# Small slopes in the scallop-decay law for Si(100) etching

## Statement

**Conventions.** A profile $h(x,t)$ bounds silicon from above, with solid at heights below $h$. The etchant moves the surface into the solid along the local normal at the rate $R(\theta)>0$, where $\theta=\arctan h_x$ is the tilt from (100). Primes on $R$ are derivatives with respect to $\theta$ in radians, and the index 0 means $\theta=0$. Subscripts $x$ and $t$ are partial derivatives.

**Premises.** The rate depends on local orientation alone. It is even and analytic around $\theta=0$, so $R'_0=0$. The profile varies along $x$ alone and stays single-valued. Define

$$G=R_0+R''_0,\qquad K=R''''_0-2R''_0-3R_0 ,$$

and let $R+R''>0$ for all tilts up to that of the flanks of the initial V-shaped pits, so that $G>0$.

**The small-slope law.** If powers of $h_x$ above the second are dropped,

$$h_t=-R_0-\frac G2\,h_x^2 .$$

Equally deep, sharp-bottomed pits spaced $D$ apart then become parabolas that meet in sharp ridges. The ridge height above the pit bottoms is

$$A_0(t)=\frac{D^2}{8Gt}.$$

**The first correction.** With the fourth power of the slope kept, and once the straight flanks of the initial pits have vanished,

$$A(t)=\frac{D^2}{8Gt}\,(1+\varepsilon),\qquad
\varepsilon=-\frac{K}{12G}\,s^2=-\frac{K D^2}{48\,G^3t^2},\qquad s=\frac{D}{2Gt},$$

up to relative terms of order $s^4$. Here $s$ is the slope at which the parabolas meet.

- For $K<0$ the ridges are higher than the small-slope law states; for $K>0$ they are lower.
- At fixed $D$, $t$ and $K$, the correction grows as $G^{-3}$ when a surfactant lowers $G$.

## Where the assumption enters

The vertical speed of a surface with tilt $\theta$ is its normal speed divided by $\cos\theta$. Hence, without any restriction on slope,

$$h_t=-H(h_x),\qquad H(p)=R(\arctan p)\sqrt{1+p^2}.$$

The assumption enters when $H$ is replaced by its Taylor polynomial of second degree. To see what this replacement means, put $p=\tan\theta$, so that $d/dp=\cos^2\theta\,d/d\theta$. Two differentiations give

$$H'(p)=R\sin\theta+R'\cos\theta,\qquad
H''(p)=\cos^3\theta\,\bigl(R+R''\bigr).$$

The small-slope law therefore treats $\cos^3\theta\,(R+R'')$ as a constant, equal to its value $G$ at $\theta=0$. Two separate effects can violate this:

1. The factor $\cos^3\theta$ falls with tilt, whatever the crystal does.
2. The sum $R+R''$ changes with orientation.

Both effects appear in the fourth derivative. To second order in $p$, $\cos^3\theta=1-\tfrac32p^2$ and $R+R''=G+\tfrac12(R''_0+R''''_0)p^2$. The coefficient of $p^2$ in $H''$ is half of $H''''(0)$, so

$$H''''(0)=(R''_0+R''''_0)-3G=R''''_0-2R''_0-3R_0=K .$$

The equation that replaces the small-slope law is thus

$$h_t=-R_0-\frac G2h_x^2-\frac K{24}h_x^4+O(h_x^6).$$

## Proof of the corrected ridge height

### Initial profile and solution formula

Remove the uniform recession by setting $u=h+R_0t$. Then

$$u_t+H(u_x)-R_0=0 .$$

Let the initial profile consist of equal V-shaped pits. Their bottoms lie at $x=nD$ with integer $n$ and $u=0$, and their flanks have slopes $\pm m$. This choice isolates the slope assumption, because a sharp bottom introduces no initial radius of curvature.

By premise, $R+R''>0$ for $|\theta|\le\arctan m$, so $H$ is convex for $|p|\le m$. The evolution through the ridges is taken as the viscosity solution. By the comparison principle its slopes remain between $-m$ and $m$, since the equation is unchanged by shifts in $x$ and in $u$. Outside that interval $H$ can therefore be replaced by a convex continuation that grows quadratically, without altering the solution.

For such an $H$ and a Lipschitz initial profile, the Hopf–Lax formula gives

$$u(x,t)=\min_y\left[u(y,0)+t\,L\!\left(\frac{x-y}{t}\right)\right],\qquad
L(v)=\max_p\,[\,pv-H(p)+R_0\,].$$

### The minimum lies at the pit bottom

Take $0\le x\le D/2$. Reflections in $y=0$ and $y=D/2$ fold every $y$ into the interval from 0 to $D/2$. They leave $u(y,0)$ unchanged and do not increase the distance to $x$. It is therefore enough to search this interval.

For $y>x$, both terms increase with $y$. For $0\le y\le x$, the derivative of the bracket is $m-L'((x-y)/t)$. Since $L'$ is the inverse function of $H'$, this derivative is nonnegative whenever $(x-y)/t\le H'(m)$. The condition holds throughout the cell once

$$t\ge t_0=\frac{D}{2H'(m)} .$$

From then on the minimum is at $y=0$, and each half-pit has the shape

$$u(x,t)=t\,L(x/t),\qquad 0\le x\le D/2 .$$

By symmetry the neighbouring pit supplies the other side of the ridge at $x=D/2$. The ridge height is therefore $A=t\,L(D/2t)$.

### Expansion of the pit shape

The maximum in $L$ satisfies

$$v=H'(p)=Gp+\frac K6p^3+O(p^5).$$

Inversion gives

$$p=\frac vG-\frac{K}{6G^4}v^3+O(v^5).$$

Because $L'(v)=p$ and $L(0)=0$, integration gives

$$L(v)=\frac{v^2}{2G}-\frac{K}{24G^4}v^4+O(v^6).$$

The pit is then

$$u(x,t)=\frac{x^2}{2Gt}-\frac{K x^4}{24G^4t^3}+\dots$$

Its first term is the parabola of the small-slope law. Setting $x=D/2$ yields

$$A=\frac{D^2}{8Gt}-\frac{K D^4}{384\,G^4t^3}+\dots
=\frac{D^2}{8Gt}\left(1-\frac{K D^2}{48G^3t^2}+\dots\right),$$

which is the stated result.

### Isotropic limit

For constant $R$, $G=R$ and $K=-3R$. The correction becomes $\varepsilon=D^2/(16R^2t^2)$. A point-like pit bottom etched isotropically becomes a circular arc of radius $r=Rt$, whose ridge height is

$$r-\sqrt{r^2-D^2/4}=\frac{D^2}{8r}\left(1+\frac{D^2}{16r^2}+\dots\right).$$

The two expressions agree in sign and factor.

## A model of Si(100) with and without surfactant

### Rate function

Consider a profile whose normals lie in the plane of [001] and [100]. The cubic symmetry of the crystal makes $R$ even and periodic with period $\pi/2$ in this plane. The model keeps the lowest harmonic allowed by this symmetry:

$$R(\theta)=R_0\,[\,1+b\sin^2 2\theta\,].$$

At $\theta=\pi/4$ the surface is a {110} plane, so $1+b$ is the ratio of the {110} rate to the {100} rate. Differentiation at $\theta=0$ gives $R''_0=8bR_0$ and $R''''_0=-128bR_0$. Therefore

$$G=R_0(1+8b),\qquad K=-R_0(3+144b),$$

$$\varepsilon=\frac{1+48b}{4(1+8b)}\,s^2
=\frac{1+48b}{16(1+8b)^3}\left(\frac{D}{R_0t}\right)^2 .$$

For all tilts,

$$R+R''=R_0\left[1+\frac b2+\frac{15b}{2}\cos4\theta\right].$$

This is positive throughout when $-1/8<b<1/7$, which secures the convexity used in the proof. Within this range, $\varepsilon$ changes sign at $b=-1/48$.

### Parameters

The model represents two TMAH baths. The surfactant enters through $b$ alone, so both baths share one (100) rate, assumed to be $R_0=$ 10 nm/s. The anisotropy is assumed to be $b=$ 0.1 in bath A, without surfactant, and $b=$ −0.05 in bath B, with surfactant. The results below belong to this model.

The pit spacing is $D=$ 1000 nm and the initial flanks have $m=1$. For these flanks $H'(1)=R_0(1+b)/\sqrt2$. The pit formula consequently applies after 64.3 s in bath A and after 74.4 s in bath B.

| Quantity | Bath A | Bath B |
|---|---|---|
| $G$ in nm/s | 18 | 6 |
| $K$ in nm/s | −174 | 42 |
| $\varepsilon/s^2$ | 0.806 | −0.583 |

### Ridge height without a slope expansion

The size of the correction can be tested against the full rate function. Put $v=H'(p)$ into $L=pv-H+R_0$ and use $p=\tan\theta$. The ridge tilt $\theta_r$ and ridge height then satisfy

$$\frac D2=t\,[R\sin\theta_r+R'\cos\theta_r],$$

$$A=t\,[R_0-R\cos\theta_r+R'\sin\theta_r],$$

with $R$ and $R'$ taken at $\theta_r$. The right side of the first equation has the $\theta_r$-derivative $t\,(R+R'')\cos\theta_r$, which is positive for $|\theta_r|<\pi/2$. The root is therefore unique there.

### Size of the correction

In the table, "small-slope" is $D^2/(8Gt)$, "corrected" is this height multiplied by $1+\varepsilon$, and "full" comes from the two equations above. Heights are in nm.

| Bath | $t$ in s | Small-slope | Corrected | Full | $\varepsilon$ in % |
|---|---|---|---|---|---|
| A | 200 | 34.72 | 35.26 | 35.28 | 1.6 |
| A | 400 | 17.36 | 17.43 | 17.43 | 0.39 |
| A | 800 | 8.681 | 8.689 | 8.689 | 0.097 |
| B | 200 | 104.2 | 93.62 | 97.67 | −10 |
| B | 400 | 52.08 | 50.76 | 50.96 | −2.5 |
| B | 800 | 26.04 | 25.88 | 25.88 | −0.63 |

In every row the corrected height is closer to the full height than the small-slope height is. The correction raises the ridges in bath A and lowers them in bath B.

The full and the corrected ridge heights are compared in the figure through their relative deviations from the small-slope height, plotted against etching time for $D=$ 1000 nm and $R_0=$ 10 nm/s, with $b=$ 0.1 in bath A and $b=$ −0.05 in bath B. In bath A the two curves nearly coincide. In bath B the first correction overstates the lowering at early times, and the two curves approach each other as the ridges flatten.

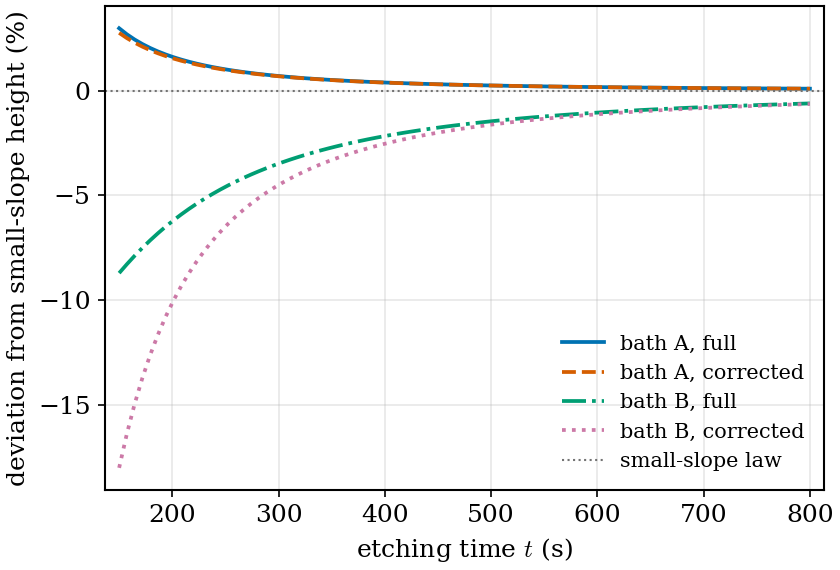

At equal times, the magnitude of $\varepsilon$ in bath B is 6.52 times that in bath A. The cause is the ridge slope. At equal $s$, the correction in bath B would be the smaller one, as the values of $\varepsilon/s^2$ show. But $s$ is inversely proportional to $G$, so at equal times the slope in bath B is larger by the factor 3. The square of this factor outweighs the smaller coefficient.

## Consequences for timing and for reading $G$

**Time for a chosen tolerance.** The magnitude of the first correction falls to a tolerance $\eta$ at

$$t_\eta=D\sqrt{\frac{|K|}{48\,\eta\,G^3}} .$$

For $\eta=$ 1 %, this time is 249 s in bath A and 636 s in bath B.

**Bias of a single ridge reading.** Solving the small-slope law for $G$ defines an apparent coefficient

$$G_{\rm app}=\frac{D^2}{8At}=\frac{G}{1+\varepsilon}+\dots=G+\frac{K}{12}s^2+\dots$$

In bath B, the full ridge height at 400 s gives $G_{\rm app}=$ 6.133 nm/s, while the model has $G=$ 6.000 nm/s. The positive sign of $K$ makes the apparent coefficient too large.

**Removal of the bias with two readings.** The product $tA(t)$ equals $D^2/(8G)$ plus a term proportional to $t^{-2}$. The combination $[4\cdot2tA(2t)-tA(t)]/3$ cancels that term and leaves $D^2/(8G)$ up to order $t^{-4}$. Hence

$$G=\frac{3D^2}{8\,[\,4\cdot2tA(2t)-tA(t)\,]}+O(t^{-4}) .$$

With the full heights of bath B at 400 s and 800 s, this gives 6.005 nm/s. The later reading alone gives 6.037 nm/s, which is farther from the model's $G$. The two-reading formula needs neither the value of $K$ nor an explicit form of $R(\theta)$, provided that $R+R''>0$ for $|\theta|\le\arctan m$ and both readings are taken after $t_0$.